Dear colleague,

Here is a worked problem that gives you the voltage at which a leaky capacitor runs away thermally, its temperature at that point, and the time it takes to overheat under a pulse of higher voltage.

\section*{Problem}

A model silicon nitride capacitor has thickness $d=50$~nm and area $A=0.01$~mm$^2$, and its surroundings are at $T_0=300$~K. Take its trap-assisted current at voltage $V>0$ and film temperature $T$ to follow the Poole--Frenkel law,
\begin{equation}
I=\frac{\sigma_0AV}{d}\exp\left(-\frac{E_a}{k_BT}\right),\qquad
E_a=\phi-\Delta\phi,\qquad
\Delta\phi=\sqrt{\frac{q^3V}{\pi\varepsilon_0\varepsilon_d\,d}},
\label{eq:pf}
\end{equation}
where $q$ is the elementary charge, $k_B$ the Boltzmann constant and $\varepsilon_0$ the vacuum permittivity. The activation energy $E_a$ is the trap depth $\phi$ less the field-induced lowering $\Delta\phi$.

Assume $\phi=1.2$~eV, a conductivity prefactor $\sigma_0=1$~S/cm and a dynamic dielectric constant $\varepsilon_d=4$. Assume also a heat capacity $C=10$~nJ/K, linear cooling to $T_0$ through a thermal conductance $G=1$~mW/K, and damage on reaching $T_d=600$~K. These six parameters are constants of the model, and the numerical results belong to the model.

The field and the temperature are uniform in the film. The current follows $V$ and $T$ without delay, and $VI$ is the sole source of heat. Your supply holds $V$ fixed from $t=0$, when $T=T_0$.

(a) Derive the temperature $T_c$ at which the stable low-temperature steady states end, and its form for $k_BT_0\ll E_a$.

(b) Find the threshold voltage $V_c$, with the temperature, power and current there.

(c) Find how long a rectangular pulse may last before the film reaches $T_d$, if its voltage exceeds $V_c$ by 0.1\%, 1\% or 10\%.

\section*{Solution}

\subsection*{(a) The tangency condition}

Conservation of energy gives
\begin{equation}
C\frac{dT}{dt}=P-G(T-T_0),\qquad
P=P_\infty e^{-E_a/k_BT},\qquad
P_\infty=\frac{\sigma_0AV^2}{d}.
\label{eq:heat}
\end{equation}
At fixed voltage both $P_\infty$ and $E_a$ are constants. For $T>T_0$ define the ratio of heating to cooling,
\begin{equation}
h(T,V)=\frac{P}{G(T-T_0)}.
\end{equation}
The net heating is $G(T-T_0)(h-1)$, so a steady state has $h=1$. It is stable if $\partial h/\partial T<0$, because a small rise in temperature then produces net cooling and a small fall produces net heating. It is unstable if $\partial h/\partial T>0$. Differentiation gives
\begin{equation}
\frac{\partial\ln h}{\partial T}
=\frac{E_a}{k_BT^2}-\frac{1}{T-T_0}
=-\frac{(T-T_-)(T-T_+)}{T^2(T-T_0)},
\label{eq:slope}
\end{equation}
where $T_\pm$ are the roots of $k_BT^2=E_a(T-T_0)$:
\begin{equation}
T_\pm=\frac{E_a}{2k_B}(1\pm s),\qquad
s=\sqrt{1-\frac{4k_BT_0}{E_a}}.
\label{eq:roots}
\end{equation}
The roots are real and distinct if $E_a>4k_BT_0$. Otherwise $h$ falls monotonically from infinity to zero, and there is a single steady state with no threshold.

For $E_a>4k_BT_0$, the ratio $h$ falls from infinity at $T_0$ to a minimum at $T_-$, rises to a maximum at $T_+$, and then falls to zero. Call the minimum $m(V)=h(T_-,V)$. If $m<1$, the film warms from $T_0$ and settles in a stable state below $T_-$. If $m>1$, heating exceeds cooling all the way to $T_+$, and the film cannot settle below that temperature: this is the runaway.

At $m=1$ the stable state merges with the unstable one above it. There $h=1$ and $\partial h/\partial T=0$, which is equivalent to
\begin{equation}
P=G(T-T_0),\qquad \frac{\partial P}{\partial T}=G.
\label{eq:tangent}
\end{equation}
The cooling line is thus tangent to the heating curve, and the stable low-temperature states end at
\begin{equation}
T_c=\frac{E_a}{2k_B}\left[1-\sqrt{1-\frac{4k_BT_0}{E_a}}\,\right],
\label{eq:Tc}
\end{equation}
with $E_a$ taken at the threshold voltage. Put $x=k_BT_0/E_a$ and expand the root as $s=1-2x-2x^2-4x^3+O(x^4)$. The critical rise becomes
\begin{equation}
\theta_c\equiv T_c-T_0=\frac{k_BT_c^2}{E_a}
=\frac{k_BT_0^2}{E_a}\left[1+2x+O(x^2)\right].
\label{eq:rise}
\end{equation}
For $k_BT_0\ll E_a$ the rise is therefore about $k_BT_0^2/E_a$. The parameters $G$, $\sigma_0$ and $A$ affect it through the threshold voltage, which sets $E_a$.

\subsection*{(b) The threshold}

With $k_BT_0=25.85$~meV, the condition $E_a>4k_BT_0$ holds for $V<41.8$~V. Within this range the threshold solves
\begin{equation}
m(V)=\frac{\sigma_0AV^2}{G\,d\,(T_--T_0)}
\exp\left(-\frac{E_a}{k_BT_-}\right)=1,
\label{eq:threshold}
\end{equation}
where $E_a$ and $T_-$ depend on $V$ through Eqs.~\eqref{eq:pf} and \eqref{eq:roots}. Since $\partial h/\partial T$ vanishes at $T_-$, we have $dm/dV=\partial h/\partial V$. This is positive, because raising $V$ increases $P_\infty$ and lowers $E_a$, so there is at most one root.

Equation~\eqref{eq:threshold} gives $m=0.0453$ at 20~V and $m=43.8$ at 30~V. Solving numerically between these voltages yields
\begin{equation}
V_c=24.17\ \mathrm{V},\qquad
V_c/d=4.83\ \mathrm{MV/cm}.
\end{equation}
At this voltage
\begin{equation}
E_a=1.2\ \mathrm{eV}-0.834\ \mathrm{eV}=0.366\ \mathrm{eV},
\end{equation}
so that $x=0.0707$ and $s=0.8469$. Equation~\eqref{eq:Tc} then gives
\begin{equation}
T_c=2121\ \mathrm{K}\times 0.1531=324.9\ \mathrm{K},
\qquad \theta_c=24.9\ \mathrm{K}.
\end{equation}
The leading term of Eq.~\eqref{eq:rise} is $k_BT_0^2/E_a=21.2$~K, which is 15\% below this rise. The power and current at the threshold are
\begin{equation}
P_c=G\theta_c=1\ \mathrm{mW/K}\times 24.9\ \mathrm{K}=24.9\ \mathrm{mW},
\qquad I_c=\frac{P_c}{V_c}=1.03\ \mathrm{mA}.
\end{equation}

You can recognise this point from the current alone. Let $I_0$ be the current at $V_c$ before the film has warmed. Equations~\eqref{eq:pf} and \eqref{eq:rise} give
\begin{equation}
\frac{I_c}{I_0}=\exp\left(\frac{E_a\theta_c}{k_BT_0T_c}\right)
=\exp\left(\frac{T_c}{T_0}\right)=2.95.
\end{equation}
At the threshold the current thus creeps up from 0.348~mA towards 1.03~mA. The ratio tends to $e$ as $x\to0$.

\subsection*{(c) The allowed pulse length}

Below $V_c$ a pulse of any length leaves the film cooler than $T_-(V)$. Written as $T_-=2T_0/(1+s)$, this bound is seen to increase with $V$, so the film stays below $T_c$ and hence below $T_d$.

Above $V_c$, put $V=V_c(1+\eta)$. The temperature $T_+$ decreases with $V$, and at the highest of the three voltages it is still 5.7 times $T_d$. The net heating is therefore positive from $T_0$ to $T_d$, and separating variables in Eq.~\eqref{eq:heat} gives the time to damage,
\begin{equation}
t_d=\int_{T_0}^{T_d}\frac{C\,dT}{P_\infty e^{-E_a/k_BT}-G(T-T_0)},
\label{eq:time}
\end{equation}
with $P_\infty$ and $E_a$ taken at the pulse voltage.

As $\eta\to0$ the denominator nearly vanishes at $T_c$, and this neighbourhood controls the integral. By Eq.~\eqref{eq:tangent}, the net heating and its first temperature derivative are zero at $(T_c,V_c)$. The next derivatives at that point are
\begin{equation}
\frac{\partial^2P}{\partial T^2}
=\frac{P_c}{\theta_c^2}\left(1-\frac{2\theta_c}{T_c}\right)
=\frac{sP_c}{\theta_c^2},\qquad
\gamma\equiv\frac{\partial\ln P}{\partial\ln V}
=2+\frac{\Delta\phi}{2k_BT_c}=16.9,
\end{equation}
where I used $\theta_c/T_c=k_BT_c/E_a=(1-s)/2$. Hence
\begin{equation}
P-G(T-T_0)\simeq P_c\left[\gamma\eta+\frac{s\,(T-T_c)^2}{2\theta_c^2}\right].
\end{equation}
The integrand is a peak whose width is of order $\theta_c\sqrt{\eta}$. Across it the retained terms are of order $\eta$ and the omitted ones of order $\eta^{3/2}$ or higher. To leading order we may extend the limits to infinity and use $\int_{-\infty}^{\infty}dz/(a+bz^2)=\pi/\sqrt{ab}$ for $a,b>0$. With $P_c=G\theta_c$ this gives
\begin{equation}
t_d\simeq\pi\tau\sqrt{\frac{2}{s\gamma\eta}}\quad(\eta\to0),\qquad
\tau=\frac{C}{G}=\frac{10\ \mathrm{nJ/K}}{1\ \mathrm{mW/K}}
=10\ \mu\mathrm{s}.
\label{eq:slow}
\end{equation}
Numerical integration of Eq.~\eqref{eq:time} and the limiting form \eqref{eq:slow} give the following times.

\begin{center}
\begin{tabular}{cccc}
\hline
$\eta$ (\%) & $V$ (V) & $t_d$, integral ($\mu$s) & $t_d$, limiting form ($\mu$s)\\
\hline
0.1 & 24.20 & 337 & 371\\
1 & 24.42 & 82.4 & 117\\
10 & 26.59 & 6.77 & 37.1\\
\hline
\end{tabular}
\end{center}

The limiting form overestimates the time in all three rows, by a factor that grows with $\eta$, so take your allowed pulse lengths from the integral. Since $t_d$ decreases with $V$ and diverges as $V\to V_c$, a pulse of finite length needs more than $V_c$ to damage this capacitor: at a length of 6.77~$\mu$s it needs 26.59~V, against the steady threshold of 24.17~V.

The integral \eqref{eq:time} is compared with its limiting form \eqref{eq:slow} in the figure, which shows $t_d$ against $\eta$ on logarithmic axes for $\tau=10$~$\mu$s, $T_0=300$~K and $T_d=600$~K, with the three tabulated pulses marked. Close to the threshold the integral approaches the straight line $t_d\propto\eta^{-1/2}$, while at larger $\eta$ it falls ever further below it. A pulse whose length lies below the curve of the integral ends before the film reaches $T_d$.

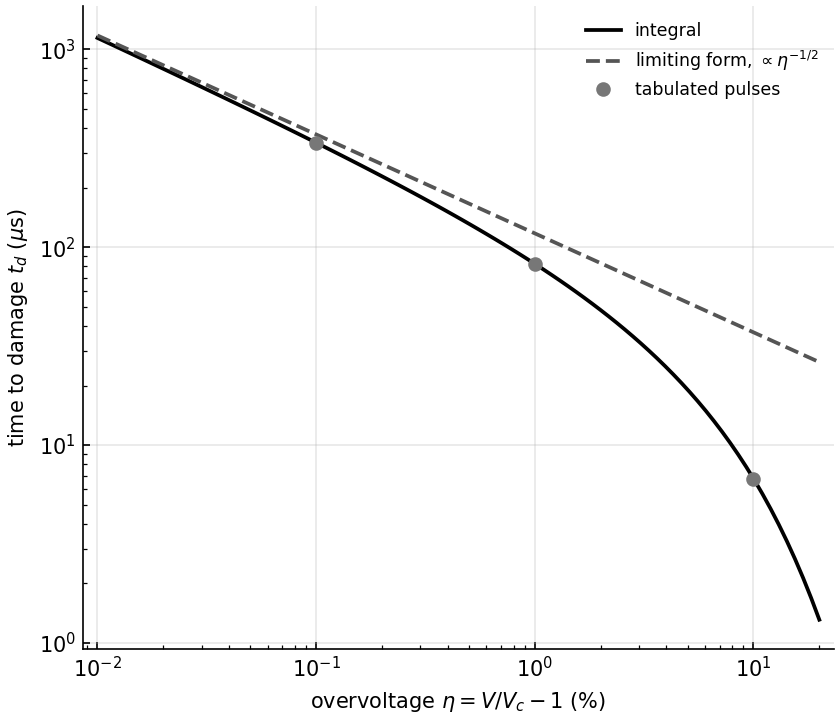

